# Orientation dependence of mobility in directionally solidified silicon

## Statement

Parallel boundaries make an angle $a$ with the channel axis $x$. The mobilities along and across them are $\mu_p$ and $\mu_t$. With channel length $L$ and width $W$,

$$\mu_w=\mu_p\cos^2a+\mu_t\sin^2a\quad(L/W\to0),$$
$$\frac1{\mu_n}=\frac{\cos^2a}{\mu_p}+\frac{\sin^2a}{\mu_t}\quad(L/W\to\infty),$$

and $\mu_w\ge\mu_n$.

**Premises.** The film is a uniform sheet with a symmetric mobility tensor and uniform carrier density $n_s$. The drain voltage is small, the end contacts are equipotentials without contact resistance, and the sides are insulating. From the conductance $G$, $\mu=GL/(qn_sW)$.

**Scaling.** Since $qn_s$ cancels, $\mu/\mu_t$ depends on $r=\mu_p/\mu_t$, $a$ and $\lambda=L/W$. Define

$$g=\sqrt{\mu_p\mu_t},\quad \alpha=\frac1\pi\arcsin\sqrt{\frac{\mu_n}{\mu_w}},\quad D=\frac{2\psi(\tfrac12)-\psi(\alpha)-\psi(1-\alpha)}{\pi},$$

with $\psi$ the digamma function.

| Regime | Leading behaviour |
|---|---|
| $\lambda\to0$ | $\mu\simeq\mu_w-gD\lambda$ |
| $\lambda\to\infty$ | $1/\mu\simeq1/\mu_n-D/(g\lambda)$ |
| $a\to0$ | $\mu_w/\mu_p\simeq1-(1-1/r)a^2$; $\mu_n/\mu_p\simeq1-(r-1)a^2$ |
| $b=\pi/2-a\to0$ | $\mu_w/\mu_t\simeq1+(r-1)b^2$; $\mu_n/\mu_t\simeq1+(1-1/r)b^2$ |
| $r=1+\epsilon$, $\epsilon\to0$ | $\mu_w/\mu_n-1\simeq\tfrac14\epsilon^2\sin^22a$ |
| $r\to\infty$, $0<a<\pi/2$ | $\mu_w/\mu_t=r\cos^2a+\sin^2a$; $\mu_n/\mu_t\simeq1/\sin^2a-\cos^2a/(r\sin^4a)$ |

**Crossovers.** At $\lambda_*=\sqrt{\mu_w\mu_n}/g$, $\mu=\sqrt{\mu_w\mu_n}$. The two terms of $\mu_w$ are equal at $\tan a=\sqrt r$, those of $1/\mu_n$ at $\tan a=1/\sqrt r$.

## Numbers

Take a model two-shot laterally solidified Si film with $r=2$, $a=30^\circ$ and an assumed $\mu_t=150$ cm²/(V s). Then $D=0.0496$ and $\lambda_*=1.18$.

| $L/W$ | $\mu$ in cm²/(V s) |
|---|---|
| $\to0$ | 262.5 |
| 0.25 | 259.9 |
| $\lambda_*$ | 251.0 |
| 4 | 243.4 |
| $\to\infty$ | 240.0 |

The row 0.25 uses the first-order formula for $\lambda\to0$, the row 4 that for $\lambda\to\infty$, and the row $\lambda_*$ the crossover value $\sqrt{\mu_w\mu_n}$. The angular crossovers lie at 54.7° for $\mu_w$ and 35.3° for $1/\mu_n$.

## Proof

**Limits and order.** In the wide channel the field lies along $x$, so $\mu=\mu_{xx}=\mu_w$. In the narrow one the current does, so $1/\mu=(\mu^{-1})_{xx}=1/\mu_n$. Multiplication gives

$$\frac{\mu_w}{\mu_n}=1+\frac{(r-1)^2}{r}\sin^2a\cos^2a\ge1.$$

Expanding these expressions gives the rows in $a$, $b$ and $r$.

The inequality $\mu_w\ge\mu_n$ appears in the plot of both limits, divided by $\mu_t$, against $a$ for fixed $r=2$ and $r=4$. For each $r$ the two curves meet when the boundaries lie along or across the channel, and separate in between. The gap is wider for the larger $r$.

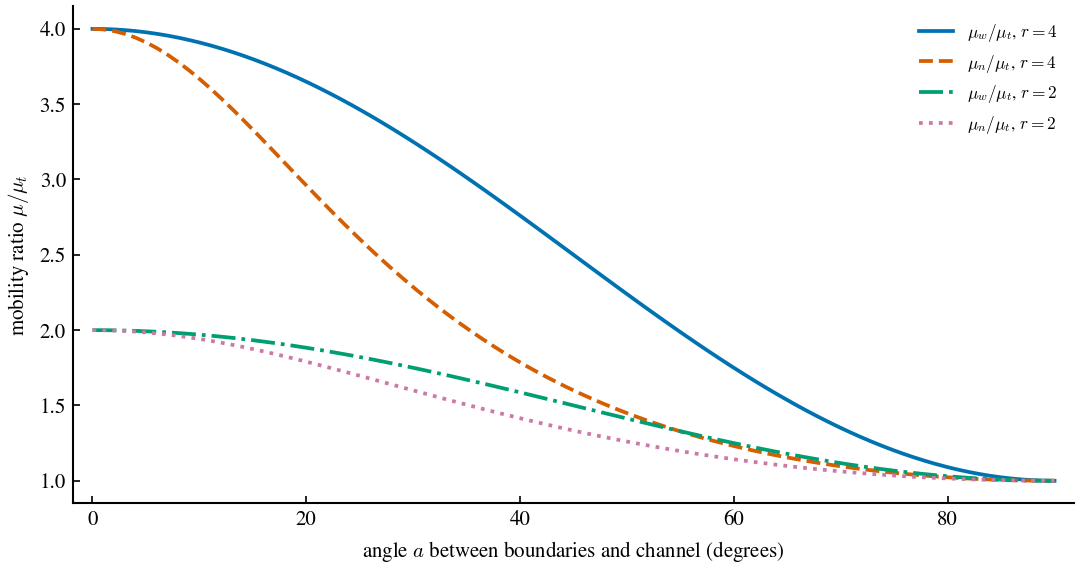

**Finite $L/W$.** The area-preserving map $\mathbf r'=(g\mu^{-1})^{1/2}\mathbf r$ makes the sheet isotropic with mobility $g$. The rectangle becomes a parallelogram with sides $L'=L\sqrt{g/\mu_n}$ and $W'=W\sqrt{\mu_w/g}$. Equal areas give its acute angle $\pi\alpha$, and $L'/W'=\lambda/\lambda_*$.

The Schwarz–Christoffel map

$$\frac{dz}{d\zeta}\propto\zeta^{\alpha-1}(1-\zeta)^{-\alpha}(1-m\zeta)^{\alpha-1},\quad 0<m<1,$$

takes the upper half-plane to this parallelogram, with vertices from $0,1,1/m,\infty$. With $F_\alpha(m)={}_2F_1(\alpha,1-\alpha;1;m)$, Euler's integral gives the side ratio. Exponent $\tfrac12$ takes the same points to a rectangle, where the potential is linear. Hence

$$\frac{\lambda}{\lambda_*}=\frac{F_\alpha(1-m)}{F_\alpha(m)},\qquad \frac{g\lambda}{\mu}=\frac{F_{1/2}(1-m)}{F_{1/2}(m)}.$$

At $m=\tfrac12$ both ratios are 1, which proves the crossover. For $m\to0$, $F_\alpha(m)\to1$ and

$$F_\alpha(1-m)\simeq\frac{\sin\pi\alpha}{\pi}\left[-\ln m-2\gamma-\psi(\alpha)-\psi(1-\alpha)\right],$$

where $\gamma$ is Euler's constant. Eliminating $\ln m$ gives $g\lambda/\mu\simeq g\lambda/\mu_n-D$, the long-channel row. Exchanging $m$ and $1-m$ inverts both ratios, so $\mu/(g\lambda)\simeq\mu_w/(g\lambda)-D$, the short-channel row. Concavity of $\psi$ gives $D\ge0$: both corrections point into the interval between $\mu_n$ and $\mu_w$.